# Mixing at a Nb–Si interface: a wrong attempt and its repair

## The model

Si⁺ ions cross a Nb–Si interface at $T$ = 800 K, with flux $\phi$ = 10¹³ cm⁻² s⁻¹, up to fluence $\Phi$ = 10¹⁶ cm⁻². Treat the region as one uniform medium. All numerical results belong to this model, with these assumed parameters:

- atomic volume $V_{at}$ = 0.02 nm³ and recombination radius $r$ = 0.5 nm;
- mobile vacancy–interstitial pairs per ion per depth $g$ = 0.1 nm⁻¹, giving production per volume $G=g\phi$;
- vacancy diffusivity $D_v=D_0e^{-E_{mv}/k_BT}$, with $D_0$ = 0.01 cm²/s and $E_{mv}$ = 1.0 eV;
- fixed-sink strength $S$ = 10¹² cm⁻², equal for both defects.

Take much faster interstitials, $D_i\gg D_v$, and omit thermal vacancies. In steady state the number densities $n_v$ and $n_i$ obey

$$G=4\pi r(D_i+D_v)n_in_v+SD_vn_v,$$

$$G=4\pi r(D_i+D_v)n_in_v+SD_in_i.$$

With correlation factors set to one, atoms diffuse with $D_{rad}=V_{at}(D_vn_v+D_in_i)$. Omit ballistic mixing and chemical driving forces. A sharp composition step then acquires a Gaussian gradient of variance $\sigma^2=2D_{rad}\Phi/\phi$. Define mixing per ion as $\sigma^2/\Phi$.

## The attempt (wrong)

**Predict:** which of these four lines is unjustified?

1. Subtracting the balances gives $D_in_i=D_vn_v\equiv y$, so $D_{rad}=2V_{at}y$.
2. For $D_i\gg D_v$, either balance becomes $G=4\pi ry^2/D_v+Sy$.
3. Fast interstitials make recombination dominate, so drop $Sy$.
4. Then $y=\sqrt{GD_v/(4\pi r)}$, and $D_{rad}$ equals

$$D_{rec}=2V_{at}\sqrt{\frac{GD_v}{4\pi r}}.$$

The wrong answer is $\sigma$ = 47.5 nm, with mixing per ion proportional to $\phi^{-1/2}$ and activation energy $E_{mv}/2$.

## The symptom

**Predict:** how large can $Sy/G$ be?

It is the fraction of vacancies lost to sinks, so it cannot exceed one. Line 4 gives 28.3: the sinks would absorb more vacancies than the beam creates.

## The faulty line

Line 3 fails. At fixed $y$, raising $D_i$ lowers $n_i$ in proportion, which is why $D_i$ is absent from line 2. Fast interstitials therefore do not decide which loss dominates.

## The mended derivation

**Predict:** which dimensionless combination does decide?

Keep both terms in line 2. The positive root gives

$$D_{rad}=\frac{4V_{at}G}{S\left(1+\sqrt{1+\eta}\right)},\qquad \eta=\frac{16\pi rG}{D_vS^2}.$$

For $\eta\gg1$ this becomes $D_{rec}$, the square-root law. For $\eta\ll1$ it becomes $2V_{at}G/S$, linear in flux and independent of temperature.

**Predict:** what happens to mixing per ion between these limits?

Since $\eta\propto\phi\,e^{E_{mv}/k_BT}$, logarithmic differentiation gives the flux exponent and apparent activation energy:

$$\frac{\partial\ln(\sigma^2/\Phi)}{\partial\ln\phi}=-p,\qquad E_{app}=-\frac{\partial\ln D_{rad}}{\partial(1/k_BT)}=pE_{mv},$$

$$p=\frac12\left(1-\frac1{\sqrt{1+\eta}}\right).$$

Thus $p$ runs from 0 under sink control to 1/2 under recombination control.

## The size of the error

Here $\eta$ = 0.00501, and sinks absorb 99.9% of the defects.

| Quantity | Wrong | Mended |
|---|---|---|
| $D_{rad}$ (nm²/s) | 1.13 | 0.0400 |
| $\sigma$ (nm) | 47.5 | 8.94 |
| $p$ | 1/2 | 0.00125 |
| $E_{app}$ (eV) | 0.500 | 0.00125 |

The attempt overestimates the diffusivity by the factor

$$\frac{D_{rec}}{D_{rad}}=\frac{1+\sqrt{1+\eta}}{\sqrt\eta},$$

here 28.3, and the width by its square root, 5.32. Recombination would remove half the defects at $\eta=8$, which at this temperature requires a flux of 1.60 × 10¹⁶ cm⁻² s⁻¹.

Mixing per ion, $\sigma^2/\Phi$, is plotted against flux for both derivations, at $T$ = 800 K and with the assumed parameters unchanged. At low flux the mended curve levels off at the sink limit $4V_{at}g/S$ = 0.800 nm⁴, and it approaches the attempt's $\phi^{-1/2}$ line only well beyond $\eta=8$. The given flux lies on the plateau, where the attempt is too high by a factor of 28.3.

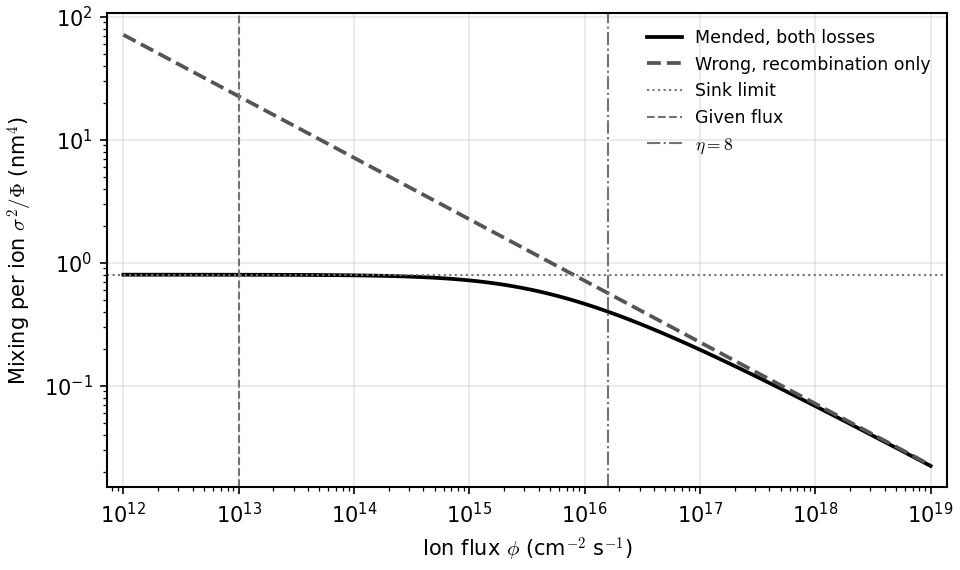

